\section{Akhiezer limit of the $fQ$ product}

A strain wave shifts the frequencies of different thermal phonons by different amounts. Collisions then move energy between the phonons with a delay, and the delayed part of the stress absorbs work. This appendix derives the resulting quality factor $Q$ of a film resonator of frequency $f$ and the product $fQ$.

\subsection{Premises and conventions}

The film has thickness $d$, free faces at $z=0$ and $z=d$, and unlimited lateral extent. It moves along $z$ with displacement $\xi(z,t)$, and the single strain component is $S=\partial\xi/\partial z$, positive in extension. The symbol $\sigma$ is the stress per reference area, and $\rho$ is the reference density. The state $S=0$ is free of stress at the mean temperature $T$. The faces carry no free charge and no external field acts, so the electric displacement along $z$ vanishes throughout the film. All strain derivatives are taken under this electrical condition. Oscillating quantities vary as $e^{i\omega t}$ with $\omega=2\pi f$, and the real part is the physical quantity.

The derivation rests on five premises.
\begin{enumerate}
\item The thermal phonons form modes $i$ with frequencies $\omega_i(S)$ and occupation numbers $n_i$. Their Gr\"uneisen parameters for this strain are
\begin{equation}
\gamma_i=-\left.\frac{\partial\ln\omega_i}{\partial S}\right|_{S=0}.
\end{equation}
\item The strain varies slowly compared with every thermal mode. By the adiabatic theorem for an oscillator, the strain then changes $\omega_i$ but leaves $n_i$ unchanged, so that $n_i$ changes through collisions alone.
\item Collisions conserve the phonon energy and drive every $n_i$ towards a common local equilibrium with one relaxation time $\tau$.
\item The strain is uniform over the distance that a phonon travels between collisions, and heat flow between different points of the film is left out.
\item The strain amplitude is small, and the stress is kept to first order in it.
\end{enumerate}

\subsection{Stress carried by the phonons}

Let $V$ be a reference volume over which $S$ is uniform. The energy per reference volume is
\begin{equation}
U=U_{\mathrm{lat}}(S)+\frac1V\sum_i\hbar\omega_i(S)\left(n_i+\tfrac12\right),
\label{eq:energy}
\end{equation}
where $U_{\mathrm{lat}}$ is the energy of the static lattice. Collisions leave $U$ unchanged, so its rate of change is $(\partial U/\partial S)_{n}\,\dot S$. Energy conservation equates this rate to the mechanical power $\sigma\dot S$, which gives $\sigma=(\partial U/\partial S)_n$.

To second order in strain the frequencies are $\omega_i(S)=\omega_i(1-\gamma_iS+\tfrac12\beta_iS^2)$, with $\omega_i$ without argument denoting the value at $S=0$. Write $n_i=n_i^0+\delta n_i$, where $n_i^0$ is the equilibrium occupation at $S=0$ and temperature $T$. The terms of zeroth order in $\sigma$ cancel because the reference state is free of stress. The terms of first order are
\begin{equation}
\sigma=M_\infty S-\sum_i\gamma_iu_i,\qquad u_i=\frac{\hbar\omega_i\,\delta n_i}{V},
\label{eq:stress}
\end{equation}
with
\begin{equation}
M_\infty=U_{\mathrm{lat}}''(0)+\frac1V\sum_i\hbar\omega_i\beta_i\left(n_i^0+\tfrac12\right).
\end{equation}
The modulus $M_\infty$ is the stiffness at frozen occupations. The curvature of $\omega_i(S)$ enters this real constant and causes no loss.

\subsection{Local equilibrium and relaxation}

The collision law of premise 3 reads
\begin{equation}
\dot n_i=-\frac{n_i-n_i^{\mathrm{eq}}}{\tau},\qquad
n_i^{\mathrm{eq}}=\left[\exp\frac{\hbar\omega_i(S)}{k_B(T+\theta)}-1\right]^{-1}.
\label{eq:bgk}
\end{equation}
Here $\theta$ is the local temperature change. It is fixed by energy conservation in collisions,
\begin{equation}
\sum_i\hbar\omega_i(S)\left(n_i-n_i^{\mathrm{eq}}\right)=0.
\label{eq:cons}
\end{equation}

The equilibrium occupation depends on the ratio $\omega_i(S)/(T+\theta)$ alone. To first order this ratio changes by the relative amount $-\gamma_iS-\theta/T$. A relative increase $\theta/T$ of temperature at fixed frequency changes the ratio by $-\theta/T$ and the occupation by $\theta\,\partial n_i^0/\partial T$. A strain $S$ therefore acts on the occupation like a temperature change $\gamma_iTS$:
\begin{equation}
n_i^{\mathrm{eq}}-n_i^0=\frac{\partial n_i^0}{\partial T}\left(\theta+\gamma_iTS\right).
\label{eq:shift}
\end{equation}

Define the heat capacity of mode $i$ per volume at constant strain, the total, and the weighted mean:
\begin{equation}
C_i=\frac{\hbar\omega_i}{V}\frac{\partial n_i^0}{\partial T},\qquad
C=\sum_iC_i,\qquad
\bar\gamma=\frac1C\sum_iC_i\gamma_i.
\end{equation}
Multiplying the collision law by $\hbar\omega_i/V$ and inserting Eq.~(\ref{eq:shift}) gives
\begin{equation}
\tau\dot u_i+u_i=C_i\left(\theta+\gamma_iTS\right).
\label{eq:relax}
\end{equation}

The difference $n_i-n_i^{\mathrm{eq}}$ is already of first order, so $\omega_i(S)$ in Eq.~(\ref{eq:cons}) may be replaced by $\omega_i$. The condition then states that $\sum_i\dot u_i=0$. In a purely oscillating response this sum has no constant part, and hence $\sum_iu_i=0$. Summing Eq.~(\ref{eq:relax}) over the modes yields
\begin{equation}
0=C\theta+C\bar\gamma TS,\qquad\text{so}\qquad\theta=-\bar\gamma TS.
\label{eq:theta}
\end{equation}
For positive $\bar\gamma$, compression heats the phonons and extension cools them. The mean frequency shift is thus absorbed in the common temperature, and the deviations from the mean remain to drive the relaxation:
\begin{equation}
\tau\dot u_i+u_i=C_iTS\left(\gamma_i-\bar\gamma\right).
\end{equation}
For oscillating strain $\dot u_i=i\omega u_i$, and the solution is
\begin{equation}
u_i=\frac{C_iT(\gamma_i-\bar\gamma)}{1+i\omega\tau}\,S.
\label{eq:ui}
\end{equation}

\subsection{Complex modulus}

Define the heat-capacity-weighted variance
\begin{equation}
\mathrm{var}(\gamma)=\frac1C\sum_iC_i(\gamma_i-\bar\gamma)^2.
\end{equation}
Since $\sum_iC_i(\gamma_i-\bar\gamma)=0$, the factor $\gamma_i$ in the stress may be replaced by $\gamma_i-\bar\gamma$, which gives $\sum_iC_i\gamma_i(\gamma_i-\bar\gamma)=C\,\mathrm{var}(\gamma)$. Equations~(\ref{eq:stress}) and (\ref{eq:ui}) then combine to $\sigma=MS$ with
\begin{equation}
M(\omega)=M_\infty-\frac{\Delta}{1+i\omega\tau},\qquad
\Delta=C\,T\,\mathrm{var}(\gamma).
\label{eq:modulus}
\end{equation}
Let $M_0=M_\infty-\Delta$ be the modulus at zero frequency. The real and imaginary parts of $M=M'+iM''$ are
\begin{equation}
M'=M_0+\Delta\frac{\omega^2\tau^2}{1+\omega^2\tau^2},\qquad
M''=\Delta\frac{\omega\tau}{1+\omega^2\tau^2}.
\label{eq:parts}
\end{equation}

Thermodynamics provides a check on $M_0$. If the temperature were held fixed, $\theta=0$, slow strain would give $u_i=C_i\gamma_iTS$ and the isothermal modulus $M_T=M_\infty-T\sum_iC_i\gamma_i^2$. The difference is
\begin{equation}
M_0-M_T=T\sum_iC_i\gamma_i^2-CT\,\mathrm{var}(\gamma)=CT\bar\gamma^2.
\end{equation}
The thermodynamic identity for the adiabatic and isothermal moduli is $M_S-M_T=(T/C)(\partial\sigma/\partial T)_S^2$. Equation~(\ref{eq:stress}) at fixed strain gives $(\partial\sigma/\partial T)_S=-C\bar\gamma$, and the identity yields the same $CT\bar\gamma^2$. The modulus $M_0$ is therefore the adiabatic stiffness, and the low-frequency sound velocity $v$ obeys $\rho v^2=M_0$.

\subsection{Quality factor and $fQ$ product}

Let the strain at one point be $S_0\cos\varphi$ with $\varphi=\omega t$. The stress is $S_0(M'\cos\varphi-M''\sin\varphi)$, and the work absorbed per volume and cycle is
\begin{equation}
\oint\sigma\,dS=S_0^2\int_0^{2\pi}\left(M'\cos\varphi-M''\sin\varphi\right)(-\sin\varphi)\,d\varphi=\pi M''S_0^2.
\label{eq:loop}
\end{equation}
The stored energy per volume is taken as $\tfrac12M'S_0^2$. In the standing wave $S_0$ depends on $z$, but both energies contain the same factor $S_0^2$, which cancels after integration over the film. With $Q$ defined as $2\pi$ times the stored energy divided by the energy lost per cycle,
\begin{equation}
Q=2\pi\,\frac{\tfrac12M'}{\pi M''}=\frac{M'}{M''}.
\label{eq:qdef}
\end{equation}
Inserting Eq.~(\ref{eq:parts}) and multiplying by $f=\omega/2\pi$ gives
\begin{equation}
fQ=\frac{M_0+M_\infty\,\omega^2\tau^2}{2\pi\Delta\tau}.
\label{eq:full}
\end{equation}
The second term in the numerator is smaller than the first by the factor $(M_\infty/M_0)\,\omega^2\tau^2$. When this factor is small against one, the leading term remains:
\begin{equation}
\frac1Q=\frac{C\,T\,\mathrm{var}(\gamma)}{\rho v^2}\,\omega\tau,\qquad
fQ=\frac{\rho v^2}{2\pi\,C\,T\,\mathrm{var}(\gamma)\,\tau}.
\label{eq:akhiezer}
\end{equation}
This is the Akhiezer limit. The frequency has dropped out of $fQ$. A further loss channel that adds a positive amount to $1/Q$ at the same frequency lowers $fQ$ below this value.

The lowest thickness mode has $\xi\propto\cos(\pi z/d)$. Its strain, and with it the stress, vanishes at both faces. The wave number is $\pi/d$, so the frequency at leading order is $f_0=v/(2d)$, and Eq.~(\ref{eq:akhiezer}) gives
\begin{equation}
Q=\frac{\rho v d}{\pi\,C\,T\,\mathrm{var}(\gamma)\,\tau}.
\label{eq:qthick}
\end{equation}
At fixed material parameters, $Q$ of this mode is proportional to the film thickness.

The variance shows which phonons matter. For two groups with heat-capacity fractions $w$ and $1-w$ and parameters $\gamma_a$ and $\gamma_b$,
\begin{equation}
\mathrm{var}(\gamma)=w(1-w)(\gamma_a-\gamma_b)^2.
\end{equation}
The loss vanishes when both groups shift alike, whatever the size of the common shift.

\subsection{Check by entropy production}

The absorbed work must reappear as heat. The entropy per volume of the phonons is $s=(k_B/V)\sum_i[(1+n_i)\ln(1+n_i)-n_i\ln n_i]$, and its rate of change is
\begin{equation}
\dot s=\frac{k_B}{V}\sum_i\dot n_i\ln\frac{1+n_i}{n_i}.
\end{equation}
Expand the logarithm about $n_i^{\mathrm{eq}}$. Its value there is $\hbar\omega_i(S)/[k_B(T+\theta)]$, and this part of the sum vanishes by energy conservation. Its derivative with respect to $n_i$ is $-1/[n_i(1+n_i)]$. With the collision law the remaining term is, to second order in strain,
\begin{equation}
\dot s=\frac{k_B}{V\tau}\sum_i\frac{(n_i-n_i^{\mathrm{eq}})^2}{n_i^0(1+n_i^0)}.
\end{equation}
Differentiating the Bose function gives $C_i=(k_B/V)(\hbar\omega_i/k_BT)^2\,n_i^0(1+n_i^0)$. The collision law also gives $\hbar\omega_i(n_i-n_i^{\mathrm{eq}})/V=-\tau\dot u_i$ to first order. Together these relations turn the heating rate into
\begin{equation}
T\dot s=\frac{\tau}{T}\sum_i\frac{\dot u_i^2}{C_i}.
\end{equation}
Equation~(\ref{eq:ui}) supplies the amplitude of $u_i$, and the average of a squared sinusoid is half its squared amplitude. The mean heating rate is therefore
\begin{equation}
\langle T\dot s\rangle=\frac{\omega^2\tau}{2}\,\frac{C\,T\,\mathrm{var}(\gamma)}{1+\omega^2\tau^2}\,S_0^2=\frac{\omega}{2}M''S_0^2.
\end{equation}
This equals the work per cycle of Eq.~(\ref{eq:loop}) times $\omega/2\pi$, as energy conservation requires.

\subsection{Check by free decay}

A freely ringing film varies as $e^{st}$ with complex $s$. The linear equations hold with $i\omega$ replaced by $s$, and the equation of motion $\rho\ddot\xi=\partial\sigma/\partial z$ becomes
\begin{equation}
\rho s^2+\frac{\pi^2}{d^2}\left(M_\infty-\frac{\Delta}{1+s\tau}\right)=0.
\end{equation}
Set $\omega_0=\pi v/d$, $x=s/\omega_0$, $a=\omega_0\tau$ and $\delta=\Delta/M_0$. Multiplication by $1+ax$ gives the cubic
\begin{equation}
ax^3+x^2+a(1+\delta)x+1=0.
\label{eq:cubic}
\end{equation}
Its roots are a real one, $x_r$, and a pair $-\eta\pm i\nu$. Their sum is $-1/a$, so $x_r=-1/a+2\eta$. Inserting this root into the cubic yields
\begin{equation}
\frac{2\eta}{a}(1-2\eta a)^2-(1+\delta)(1-2\eta a)+1=0.
\end{equation}
For small $a$ the solution with $\eta$ of order $a$ is $2\eta=\delta a$. The product of the roots, $-1/a$, gives $\eta^2+\nu^2=1/(1-2\eta a)$, so $\nu$ tends to one. The vibrational energy decays as $e^{-2\eta\omega_0t}$, and the fraction lost per radian is $1/Q=2\eta=\Delta\omega_0\tau/(\rho v^2)$. This agrees with Eq.~(\ref{eq:akhiezer}).

\subsection{Unequal relaxation times}

The low-frequency result extends to modes with different times $\tau_i$. Energy conservation again requires $\sum_iu_i=0$, and Eq.~(\ref{eq:relax}) holds with $\tau_i$ in place of $\tau$. At zeroth order in $\omega$ the solution is $u_i=C_iTS(\gamma_i-\bar\gamma)$. Used in the term $\tau_i\dot u_i$, it gives to first order
\begin{equation}
u_i=C_i(\theta+\gamma_iTS)-i\omega\tau_iC_iTS(\gamma_i-\bar\gamma).
\end{equation}
The condition $\sum_iu_i=0$ adds to $\theta=-\bar\gamma TS$ the correction
\begin{equation}
\theta_1=\frac{i\omega TS}{C}\sum_i\tau_iC_i(\gamma_i-\bar\gamma).
\end{equation}
The imaginary part of the stress contains $-\bar\gamma C\theta_1$ and the direct term with $\gamma_i$. Their sum gives
\begin{equation}
M''=\omega T\sum_i\tau_iC_i(\gamma_i-\bar\gamma)^2.
\label{eq:multi}
\end{equation}
Equation~(\ref{eq:akhiezer}) therefore keeps its form if $\tau$ is replaced by the average of $\tau_i$ with weights $C_i(\gamma_i-\bar\gamma)^2$. This step requires $\omega\tau_i\ll1$ for every mode.

\subsection{Numerical illustration}

The model system represents a lithium niobate film resonator at 300 K with a thickness of 1000 nm. Its material parameters are assumed, and the results belong to the model. The assumed values are a density of 4500 kg\,m$^{-3}$, a sound velocity of 7000 m\,s$^{-1}$, a heat capacity per volume of 3 × 10⁶ J\,m$^{-3}$\,K$^{-1}$ and a relaxation time of 2 ps. The thermal phonons are divided into three groups with the following assumed heat-capacity fractions $w_j$ and Gr\"uneisen parameters $\gamma_j$.

\begin{center}
\begin{tabular}{cccc}
Group $j$ & $w_j$ & $\gamma_j$ & $w_j(\gamma_j-\bar\gamma)^2$\\
\hline
1 & 0.2 & 2 & 0.242\\
2 & 0.3 & 1 & 0.00300\\
3 & 0.5 & 0.4 & 0.125
\end{tabular}
\end{center}

The weighted mean is $\bar\gamma=$ 0.90, and the last column sums to $\mathrm{var}(\gamma)=$ 0.370. The relaxation strength is $\Delta=$ 333 MPa, and the stiffness is $\rho v^2=$ 220 GPa. Equation~(\ref{eq:akhiezer}) gives
\begin{center}
$fQ=$ 5.27 × 10¹³ Hz.
\end{center}
The lowest thickness mode lies at $f_0=$ 3.50 GHz, which gives $Q=$ 1.51 × 10⁴.

At this frequency $\omega_0\tau=$ 0.0440, below one tenth. The term dropped from Eq.~(\ref{eq:full}) would raise $fQ$ by 0.19\,\%. The numerical solution of the cubic, Eq.~(\ref{eq:cubic}), gives a damping $2\eta$ that is 0.9981 times the leading-order value $\delta a$. Within the model, the Akhiezer limit of this film is thus $fQ=$ 5.27 × 10¹³ Hz.

The full product of Eq.~(\ref{eq:full}) rises above the constant Akhiezer limit of Eq.~(\ref{eq:akhiezer}) as the frequency increases. Both are plotted against $f$ at fixed $T=$ 300 K, $\tau=$ 2 ps and $\mathrm{var}(\gamma)=$ 0.370, with the other material parameters also unchanged. The curves nearly coincide at the marked $f_0$, while at the upper end of the plotted range the full result is higher by 14\,\%.

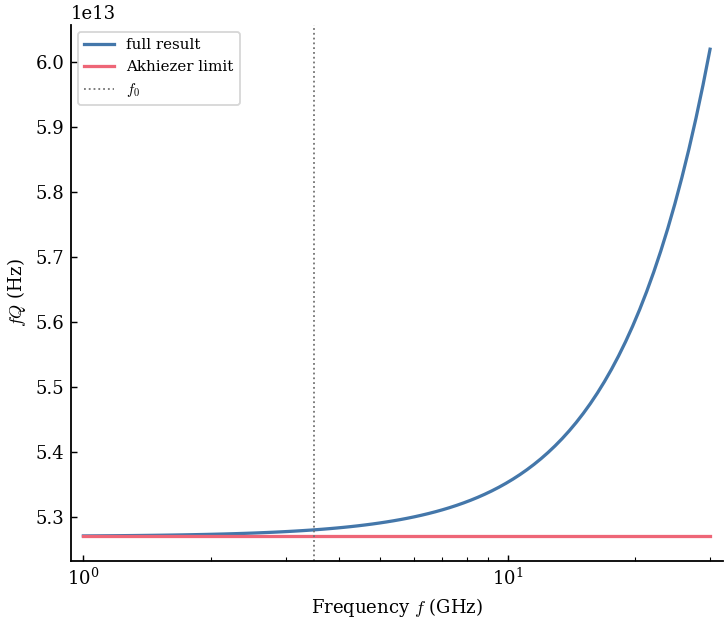

